# Adiabatic spin dynamics and the frozen-magnon formula

In the adiabatic limit, the energy of a spin wave in a ferromagnet follows from two static properties of a frozen spin spiral: the energy it costs and the spin it removes. We derive this result twice. The first route restricts the electrons to a family of constrained ground states and obtains a Berry-curvature equation of motion. The second locates a pole of the transverse spin susceptibility. At each **Predict**, work out an answer before reading on.

## 1. System and conventions

Take a crystal of $N$ primitive cells at positions $\mathbf R_j$, with periodic boundary conditions and one magnetic atom per cell, as in fcc Ni. The nuclei are fixed and the temperature is zero. The Hamiltonian $\hat H$ contains the kinetic energy, the lattice potential and the Coulomb repulsion. It has no spin-orbit, dipolar or Zeeman term, so it commutes with lattice translations and with global spin rotations.

Spin is measured in units of $\hbar$. Let $\hat{\mathbf S}_j$ be the spin density integrated over cell $j$, and let $\hat S_j^\pm=\hat S_j^x\pm i\hat S_j^y$. The cells fill space without overlap, so

$$[\hat S_j^+,\hat S_l^-]=2\delta_{jl}\hat S_j^z,\qquad \hat S_z=\sum_j\hat S_j^z, \tag{1}$$

where $\hat S_z$ is the $z$ component of the total spin.

The ground state $|0\rangle$ is translation invariant and has energy $NE_0$. It is the highest member of its spin multiplet, with $\hat S_z|0\rangle=NS|0\rangle$, and we assume no degeneracy beyond that multiplet. With the electron $g$ factor set to 2, the moment per cell has magnitude $M\mu_B$, where $M=2S$. Directions refer to the spin, which is antiparallel to the moment.

A **frozen spiral** is the state of lowest energy whose transverse cell spins have the prescribed values

$$s_j^+\equiv\langle\hat S_j^+\rangle=S\sin\theta\;e^{i(\mathbf q\cdot\mathbf R_j+\phi)}. \tag{2}$$

This equation defines the cone angle $\theta$ through the transverse amplitude. Everything else relaxes, including the longitudinal spin per cell, $s_z$. We follow the branch of minima that grows out of $|0\rangle$, and assume that it is unique up to a phase and smooth in the transverse spins. For a spin wave we take $2\mathbf q$ not to be a reciprocal-lattice vector, and read the excluded points of the dispersion as limits. A spin wave of frequency $\omega$ is the motion $\phi=-\omega t$.

Write $E(\mathbf q,\theta)$ for the energy per cell. It does not depend on $\phi$, because changing $\phi$ is a global rotation about $z$.

**Predict.** How does $E(\mathbf 0,\theta)$ depend on $\theta$?

At $\mathbf q=\mathbf 0$, a global rotation of $|0\rangle$ satisfies (2) at no cost. Hence $E(\mathbf 0,\theta)=E_0$, and the two static quantities per cell are

$$\Delta E=E(\mathbf q,\theta)-E(\mathbf 0,\theta),\qquad \Delta S_z=s_z(\mathbf q,\theta)-S. \tag{3}$$

We consider spirals that raise the energy and lower the spin at order $\theta^2$, so that $\Delta E>0$ and $\Delta S_z<0$.

Constrained spin-density-functional theory supplies both quantities: $E$ is the minimum of the energy functional under (2), and $s_z$ is an integral of the minimizing spin density. When we use this description, we assume that a Kohn-Sham determinant reproduces the charge and spin densities of the spiral.

## 2. First route: the Berry-curvature equation of motion

### Step 1. Eliminate the electrons

The time-dependent variational principle states that the Schrödinger equation makes the action $\int\langle\psi|i\hbar\partial_t-\hat H|\psi\rangle\,dt$ stationary among normalized states. Let the real parameters $\lambda_\alpha$ specify the transverse spins of all cells, and let $|\psi(\lambda)\rangle$ be the constrained ground state for those values.

The **adiabatic premise** is that the electrons occupy $|\psi(\lambda(t))\rangle$ at every instant. All time dependence then passes through $\lambda$. With $\partial_\alpha=\partial/\partial\lambda_\alpha$, the chain rule gives the Lagrangian per cell,

$$L=\hbar\sum_\alpha A_\alpha\dot\lambda_\alpha-E(\lambda),\qquad A_\alpha=\frac{i}{N}\langle\psi|\partial_\alpha\psi\rangle. \tag{4}$$

The Berry connection $A_\alpha$ is real, because differentiating $\langle\psi|\psi\rangle=1$ shows that $\langle\psi|\partial_\alpha\psi\rangle$ is imaginary.

**Predict.** Will the equation of motion contain an acceleration $\ddot\lambda_\alpha$?

### Step 2. Vary the action

It will not, since $L$ is linear in the velocities. The two sides of the Euler-Lagrange equation are

$$\frac{d}{dt}\frac{\partial L}{\partial\dot\lambda_\alpha}=\hbar\sum_\beta(\partial_\beta A_\alpha)\dot\lambda_\beta,\qquad \frac{\partial L}{\partial\lambda_\alpha}=\hbar\sum_\beta(\partial_\alpha A_\beta)\dot\lambda_\beta-\partial_\alpha E.$$

Equating them gives

$$\hbar\sum_\beta\Omega_{\alpha\beta}\dot\lambda_\beta=\partial_\alpha E, \tag{5}$$

with the Berry curvature

$$\Omega_{\alpha\beta}=\partial_\alpha A_\beta-\partial_\beta A_\alpha=-\frac2N\operatorname{Im}\langle\partial_\alpha\psi|\partial_\beta\psi\rangle. \tag{6}$$

A change in the phase of $|\psi(\lambda)\rangle$ adds a gradient to $A_\alpha$ and leaves $\Omega$ unchanged. Since $\Omega$ is antisymmetric, multiplying (5) by $\dot\lambda_\alpha$ and summing gives $dE/dt=0$. The spins move along contours of constant energy.

### Step 3. Isolate one spiral

Expand a small transverse pattern as $s_j^+=\sum_{\mathbf q}z_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_j}$. A translation by $\mathbf R$ multiplies $z_{\mathbf q}$ by $e^{i\mathbf q\cdot\mathbf R}$, and a rotation about $z$ multiplies all amplitudes by a common phase.

Rotational symmetry removes products of two amplitudes $z$, or of two amplitudes $z^*$, from the quadratic Lagrangian. Translational symmetry removes products of $z_{\mathbf q}^*$ with $z_{\mathbf q'}$ or its time derivative when the wave vectors differ. Different wave vectors therefore decouple at small amplitude. We restrict (5) to one spiral, with coordinates $\theta$ and $\phi$.

### Step 4. Find the curvature

The identity $e^{i\phi\hat S_z}\hat S_j^+e^{-i\phi\hat S_z}=e^{i\phi}\hat S_j^+$ shows that we may choose

$$|\psi(\theta,\phi)\rangle=e^{-i\phi\hat S_z}|\psi(\theta,0)\rangle. \tag{7}$$

**Predict.** Insert (7) into the definition of $A_\phi$. Which observable appears?

The derivative with respect to $\phi$ brings down $-i\hat S_z$, so $A_\phi=\langle\hat S_z\rangle/N=s_z$. In $A_\theta$ the rotation operator cancels against its adjoint, so $A_\theta$ does not depend on $\phi$. Therefore

$$\Omega_{\theta\phi}=-\Omega_{\phi\theta}=\frac{\partial s_z}{\partial\theta}. \tag{8}$$

The curvature is fixed by the spin density. The Kohn-Sham determinant has the same $s_z$ and rotates according to (7), so it has the same $\Omega_{\theta\phi}$ as the interacting state.

### Step 5. Solve for the motion

The $\phi$ and $\theta$ components of (5) read

$$-\hbar\,\frac{\partial s_z}{\partial\theta}\,\dot\theta=0,\qquad \hbar\,\frac{\partial s_z}{\partial\theta}\,\dot\phi=\frac{\partial E}{\partial\theta}.$$

Where the curvature is nonzero, the cone keeps its opening and turns uniformly. With $\omega=-\dot\phi$,

$$\hbar\omega(\mathbf q,\theta)=-\frac{\partial E/\partial\theta}{\partial s_z/\partial\theta}. \tag{9}$$

**Predict.** Both derivatives vanish at $\theta=0$. What does their ratio become?

A rotation by $\pi$ about $z$ turns $\theta$ into $-\theta$ in (2) and changes neither $E$ nor $s_z$. Both are therefore even in $\theta$:

$$\Delta E=\kappa\theta^2+O(\theta^4),\qquad \Delta S_z=-\sigma\theta^2+O(\theta^4),$$

with positive $\kappa$ and $\sigma$. The ratio in (9) tends to $\kappa/\sigma$, which is also the limit of the ratio of the differences:

$$\boxed{\hbar\omega(\mathbf q)=\lim_{\theta\to0}\frac{\Delta E(\mathbf q,\theta)}{|\Delta S_z(\mathbf q,\theta)|}} \tag{10}$$

The magnon energy is the energy cost per unit of spin removed.

### Step 6. Make the moment rigid

Add the premise that the cell spin keeps its length $S$, so that $s_z=S\cos\theta$.

**Predict.** Written in terms of $M$ and $\sin^2\theta$, what numerical factor does (10) acquire?

The spin deficit is

$$|\Delta S_z|=S(1-\cos\theta)=\frac M2\,\frac{\sin^2\theta}{1+\cos\theta}.$$

One factor of 2 comes from $S=M/2$, and another from $1+\cos\theta\to2$. Thus

$$\boxed{\hbar\omega(\mathbf q)=\lim_{\theta\to0}\frac{4\,[E(\mathbf q,\theta)-E(\mathbf 0,\theta)]}{M\sin^2\theta}} \tag{11}$$

where the energy and the moment refer to the same cell.

**Predict.** Suppose a rigid spiral has $\Delta E=\kappa\sin^2\theta$ at all angles, with $\kappa$ a function of $\mathbf q$. Does a wide cone precess at the frequency (11)?

The quotient in (11) equals $\frac{4\kappa}{M}$ at every angle, whereas (9) gives $\frac{4\kappa}{M}\cos\theta$. The quotient yields the small-amplitude frequency, and the wide cone precesses more slowly by the factor $\cos\theta$.

## 3. Second route: a pole of the susceptibility

This route starts again from Section 1 and uses perturbation theory in a weak transverse field, at fixed $N$.

### Step 1. Drive the crystal

Define

$$\hat O=\frac1{\sqrt N}\sum_j e^{i\mathbf q\cdot\mathbf R_j}\hat S_j^-,\qquad \hat V(t)=-he^{-i\omega t}\hat O-h^*e^{i\omega t}\hat O^\dagger. \tag{12}$$

The perturbation $\hat V$ is a transverse field of complex amplitude $h$, in energy units, whose direction winds as $\mathbf q\cdot\mathbf R_j-\omega t$. For the pattern (2),

$$\langle\hat O^\dagger\rangle=\sqrt N\,S\sin\theta\;e^{i\phi}. \tag{13}$$

**Predict.** Which excited states does $\hat V$ reach from $|0\rangle$ in first order?

There are two sets. The operator $\hat O$ reaches eigenstates $|m\rangle$ with one unit of $\hat S_z$ less, and $\hat O^\dagger$ reaches eigenstates $|r\rangle$ with one unit more. Their wave vectors are $\pm\mathbf q$, so they lie outside the ground multiplet and their excitation energies $\varepsilon_m$ and $\varepsilon_r$ are positive. The condition on $2\mathbf q$ also prevents $\hat V$ from mixing $|0\rangle$ with the rest of that multiplet in second order.

Put $u=\hbar\omega$ and remove the ground-state phase factor. The driven state is, to first order,

$$|\psi\rangle=|0\rangle+\sum_m c_me^{-i\omega t}|m\rangle+\sum_r d_re^{i\omega t}|r\rangle.$$

The Schrödinger equation gives $uc_m=\varepsilon_mc_m-h\langle m|\hat O|0\rangle$ and $-ud_r=\varepsilon_rd_r-h^*\langle r|\hat O^\dagger|0\rangle$. Away from resonance,

$$c_m=\frac{h\langle m|\hat O|0\rangle}{\varepsilon_m-u},\qquad d_r=\frac{h^*\langle r|\hat O^\dagger|0\rangle}{\varepsilon_r+u}. \tag{14}$$

### Step 2. Read off the response

Define the susceptibility at this wave vector by $\langle\hat O^\dagger\rangle=\chi(u)\,he^{-i\omega t}$. The coefficients $c_m$ in the ket and $d_r^*$ in the bra contribute

$$\chi(u)=\sum_m\frac{w_m}{\varepsilon_m-u}+\sum_r\frac{v_r}{\varepsilon_r+u}, \tag{15}$$

with weights $w_m=|\langle m|\hat O|0\rangle|^2$ and $v_r=|\langle r|\hat O^\dagger|0\rangle|^2$. From (1), $[\hat O^\dagger,\hat O]=2\hat S_z/N$. Its ground-state expectation value is the sum rule

$$\sum_m w_m-\sum_r v_r=2S=M. \tag{16}$$

### Step 3. Freeze the field

At $u=0$ the field produces a static spiral. The expectation value of $\hat V$ is fixed by the transverse cell spins. A state that minimizes $\langle\hat H+\hat V\rangle$ therefore minimizes $\langle\hat H\rangle$ among states with the same transverse spins: it is the frozen spiral, and $h$ is the Lagrange multiplier for (2).

**Predict.** The admixed states have probabilities $|c_m|^2$ and $|d_r|^2$. Weight them first by their energy and then by their change of spin. Which properties of $\chi$ result?

The operators $\hat H-NE_0$ and $\hat S_z-NS$ both annihilate $|0\rangle$, so the first-order state determines their expectation values to order $|h|^2$. With a prime denoting $d/du$,

$$\begin{aligned}N\Delta E&=|h|^2\Big[\sum_m\frac{w_m}{\varepsilon_m}+\sum_r\frac{v_r}{\varepsilon_r}\Big]=|h|^2\chi(0),\\ N\Delta S_z&=-|h|^2\Big[\sum_m\frac{w_m}{\varepsilon_m^2}-\sum_r\frac{v_r}{\varepsilon_r^2}\Big]=-|h|^2\chi'(0).\end{aligned} \tag{17}$$

The energy measures the static susceptibility, and the spin deficit measures its frequency slope. Equation (13) gives $|h|\chi(0)=\sqrt N\,S\sin\theta$. Eliminating $h$, we find to order $\theta^2$

$$\Delta E=\frac{S^2\sin^2\theta}{\chi(0)},\qquad |\Delta S_z|=S^2\sin^2\theta\;\frac{\chi'(0)}{\chi(0)^2}. \tag{18}$$

### Step 4. Find the free oscillation

A spin wave has a finite amplitude with no driving field. Since $he^{-i\omega t}=\langle\hat O^\dagger\rangle/\chi(u)$, its energy is a zero of $1/\chi$.

**Predict.** To locate it from data at $u=0$, should you expand $\chi$ or $1/\chi$?

Expand $1/\chi$. A Taylor polynomial of $\chi$ has no pole, whereas the inverse of a single pole is linear in $u$. The adiabatic premise of this route is that the linear expansion

$$\frac1{\chi(u)}\simeq\frac1{\chi(0)}-u\,\frac{\chi'(0)}{\chi(0)^2} \tag{19}$$

may be used up to the magnon energy. Setting it to zero and using (18) gives

$$\boxed{\hbar\omega(\mathbf q)=\frac{\chi(0)}{\chi'(0)}=\lim_{\theta\to0}\frac{\Delta E}{|\Delta S_z|}} \tag{20}$$

which is (10).

### Step 5. Use the sum rule

With $S=M/2$, the first equation in (18) becomes

$$\lim_{\theta\to0}\frac{4\,\Delta E}{M\sin^2\theta}=\frac{M}{\chi(0)}. \tag{21}$$

**Predict.** Suppose a single spin-lowering state, of energy $\varepsilon_1$, carries all the weight. What is the right side of (21)?

The sum rule fixes the weight at $M$, so $\chi=M/(\varepsilon_1-u)$ and $M/\chi(0)=\varepsilon_1$. This is (11). The second equation in (18) then gives $|\Delta S_z|=(M/4)\sin^2\theta$, the deficit of a rigid moment to order $\theta^2$.

### Step 6. Keep the other excitations

Separate the magnon from a background, $\chi=w_1/(\varepsilon_1-u)+\chi_b(u)$, and define

$$\rho_1=\frac{\varepsilon_1\chi_b(0)}{w_1},\qquad \rho_2=\frac{\varepsilon_1^2\chi_b'(0)}{w_1}.$$

Then $\chi(0)=(w_1/\varepsilon_1)(1+\rho_1)$ and $\chi'(0)=(w_1/\varepsilon_1^2)(1+\rho_2)$, so

$$\frac{\chi(0)}{\chi'(0)}=\varepsilon_1\frac{1+\rho_1}{1+\rho_2},\qquad \frac{M}{\chi(0)}=\varepsilon_1\frac{M/w_1}{1+\rho_1}. \tag{22}$$

Let the background weights of both kinds add up to $W$, and let every background energy be at least $\varepsilon_g$. Bounding the sums in (17) term by term gives

$$0\le\rho_1\le\frac W{w_1}\frac{\varepsilon_1}{\varepsilon_g},\qquad |\rho_2|\le\frac W{w_1}\Big(\frac{\varepsilon_1}{\varepsilon_g}\Big)^2. \tag{23}$$

As $\varepsilon_1/\varepsilon_g\to0$ at fixed weights, the ratio formula (20) tends to the pole energy $\varepsilon_1$. The rigid-moment formula tends to $\varepsilon_1M/w_1$, so it needs the further condition $w_1=M$.

## 4. Both routes in a Kohn-Sham model

Take one orbital per cell and $M$ electrons per cell, all with spin up in the ground state. The exchange-correlation energy per cell is $-I|\mathbf s|^2$, where $\mathbf s$ is the instantaneous cell spin and $I$ is a constant. Its potential $-2I\,\mathbf s\cdot\hat{\mathbf S}_j$ splits the spin bands by $E_x=IM$.

A spiral couples the orbital $|\mathbf k\uparrow\rangle$ to $|\mathbf k+\mathbf q\downarrow\rangle$. Assume that this transfer changes the band energy by $a+b$ for half of the electrons and by $a-b$ for the other half. Write $D=E_x+a$, and take $E_x>0$, $a>0$ and $aD>b^2$.

### The frozen spiral

Let the two halves tilt by angles $\theta_+$ and $\theta_-$ at a common azimuth. Each electron then has spin-down probability $(1-\cos\theta_\pm)/2$, and the cell spin has length $S\cos[(\theta_+-\theta_-)/2]$. Adding band and exchange-correlation energies gives

$$\Delta E=\frac M4\Big[(a+b)(1-\cos\theta_+)+(a-b)(1-\cos\theta_-)+E_x\sin^2\frac{\theta_+-\theta_-}{2}\Big].$$

At small angles, the constraint (2) is met by $\theta_\pm=\theta(1\mp y)$ with $y$ free. To order $\theta^2$,

$$\Delta E=\frac{M\theta^2}{4}\,(a-2by+Dy^2),\qquad |\Delta S_z|=\frac{M\theta^2}{4}\,(1+y^2). \tag{24}$$

**Predict.** Is the moment rigid once $y$ has relaxed?

The minimum lies at $y=b/D$. For $b\ne0$ the two halves are not parallel, and the cell spin shortens at order $\theta^2$, the same order as the deficit due to tilting. Equations (11) and (10) then give different energies:

$$\hbar\omega_{\rm rigid}=a-\frac{b^2}{D},\qquad \hbar\omega_{\rm ratio}=\frac{a-b^2/D}{1+b^2/D^2}. \tag{25}$$

### The TDDFT response

The Kohn-Sham spin-flip energies are $D\pm b$, each with weight $M/2$. By (15), the Kohn-Sham susceptibility is

$$\chi_s(u)=\frac M2\Big[\frac1{D+b-u}+\frac1{D-b-u}\Big].$$

The transverse exchange-correlation potential is $-I(s_j^+\hat S_j^-+s_j^-\hat S_j^+)$, which adds $I\langle\hat O^\dagger\rangle$ to the driving field. Hence $\chi=\chi_s(1+I\chi)$. This is the Dyson equation of time-dependent density functional theory (TDDFT) with a frequency-independent kernel, and it gives

$$\frac1{\chi(u)}=\frac1{\chi_s(u)}-I=\frac1M\Big[a-u-\frac{b^2}{D-u}\Big]. \tag{26}$$

**Predict.** Does the term $-I$ affect the slope of $1/\chi$?

It drops out on differentiation. The Kohn-Sham response therefore fixes the spin deficit in (18), just as the Kohn-Sham determinant fixed the curvature (8). At $u=0$, the bracket in (26) has value $a-b^2/D$ and slope $-(1+b^2/D^2)$. Equations (20) and (21) thus reproduce both results in (25).

Without linearization, the zeros of (26) solve $(a-u)(D-u)=b^2$. The lower root is the magnon, and its weight is minus the reciprocal slope of $1/\chi$ there:

$$\varepsilon_1=a+\frac{E_x}{2}-\sqrt{\frac{E_x^2}{4}+b^2},\qquad \frac{w_1}{M}=\Big[1+\frac{b^2}{(D-\varepsilon_1)^2}\Big]^{-1}. \tag{27}$$

### Numbers with the moment of nickel

Take the spin moment of fcc Ni, 0.57 $\mu_B$ per atom (compiled value, Ekholm 2018). At one wave vector, assume the model parameters $E_x$ = 0.8 eV, $a$ = 0.2 eV and $b$ = 0.3 eV. The results below belong to this model, not to nickel itself.

For a cone angle of 0.1 rad, (24) gives an energy cost of 0.157 meV and a spin deficit of 0.00155 per atom. The moment cancels from the three magnon energies:

| Method | Energy (meV) |
|---|---|
| Pole of the response, (27) | 100.0 |
| Ratio formula, (10) | 100.9 |
| Rigid-moment formula, (11) | 110.0 |

The ratio formula exceeds the pole energy by 0.92 percent, and the rigid-moment formula exceeds it by 10 percent. Equation (22) accounts for both differences, with $\rho_1$ = 0.0101, $\rho_2$ = 9.18 × 10⁻⁴ and $w_1/M$ = 0.900.

**Predict.** Let $a\propto q^2$ and $b\propto q$ at long wavelength. Do the three energies share the same $q^2$ term?

They do. Expanding (25) and (27) gives $a-b^2/E_x+O(q^4)$ in each case, so all three yield the same spin-wave stiffness, the coefficient of $q^2$.

The plot below shows the three energies divided by $(q/q_0)^2$, where $q_0$ is the wave vector of the table, taking $a$ = 0.2 eV $\times\,(q/q_0)^2$ and $b$ = 0.3 eV $\times\,q/q_0$ over the whole range, at fixed $E_x$ = 0.8 eV. All three curves start from the same value, 87.5 meV, which sets the stiffness. As $q$ grows, the rigid-moment formula rises above the pole energy first, while the ratio formula stays close to it up to about $q_0$ and overestimates it by much less beyond.

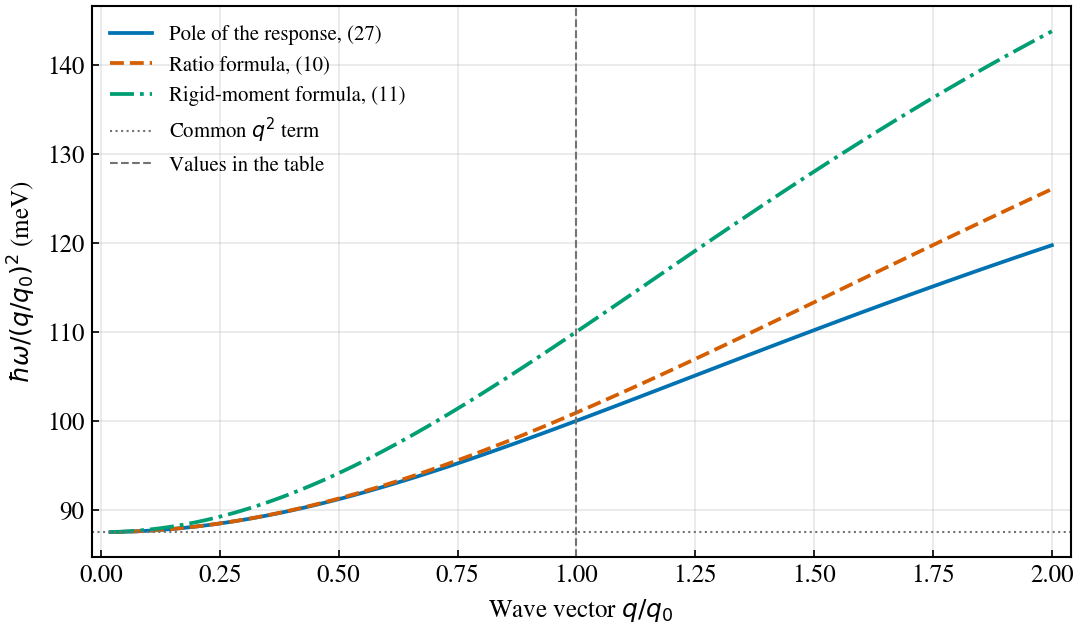

## 5. What each route assumes

**Both routes** assume fixed nuclei, zero temperature, and a Hamiltonian invariant under lattice translations and spin rotations. They start from a ferromagnetic ground state with no degeneracy beyond its multiplet. The constrained states form a smooth branch, the cone angle tends to zero, and the spiral raises the energy while lowering the spin. Evaluation by density functional theory adds Kohn-Sham representability.

**The first route** assumes that the state stays in the family of constrained ground states, with one complex transverse amplitude per cell as its dynamical variable. It uses the variational principle and the fact that $\hat S_z$ generates changes of $\phi$. It needs no excitation spectrum, and within the two-parameter spiral family it also gives the finite-angle frequency (9).

**The second route** assumes a weak field and a linear dependence of $1/\chi$ on frequency up to the magnon energy. It uses neither an action nor a Berry phase. Equations (22) and (23) give a sufficient condition for its result to reach the pole energy: $\varepsilon_1/\varepsilon_g\to0$ at fixed weights. The single orbital and the constant kernel belong to the model of Section 4 and do not enter (20).

**The rigid-moment formula** needs $g=2$ and one further premise on either route. On the first it is $s_z=S\cos\theta$. On the second it is $M\chi'(0)=\chi(0)^2$, which a single pole carrying all the weight satisfies. By (18), these are the same condition to order $\theta^2$.

**Predict.** Which quantity of the second route corresponds to the Berry curvature of the first?

Differentiate (18) with respect to $\theta$ and use (8). To first order in $\theta$,

$$\Omega_{\theta\phi}=2S^2\theta\,\frac{d}{du}\frac1{\chi}\bigg|_{u=0},\qquad \frac{\partial E}{\partial\theta}=\frac{2S^2\theta}{\chi(0)}.$$

The curvature is proportional to the frequency slope of the inverse susceptibility, and the restoring force to its static value, with the same factor. With $\hbar\dot\phi=-u$, the equation of motion $\hbar\Omega_{\theta\phi}\dot\phi=\partial E/\partial\theta$ is the statement that the right side of (19) vanishes. At small amplitude, the two adiabatic premises give the same equation.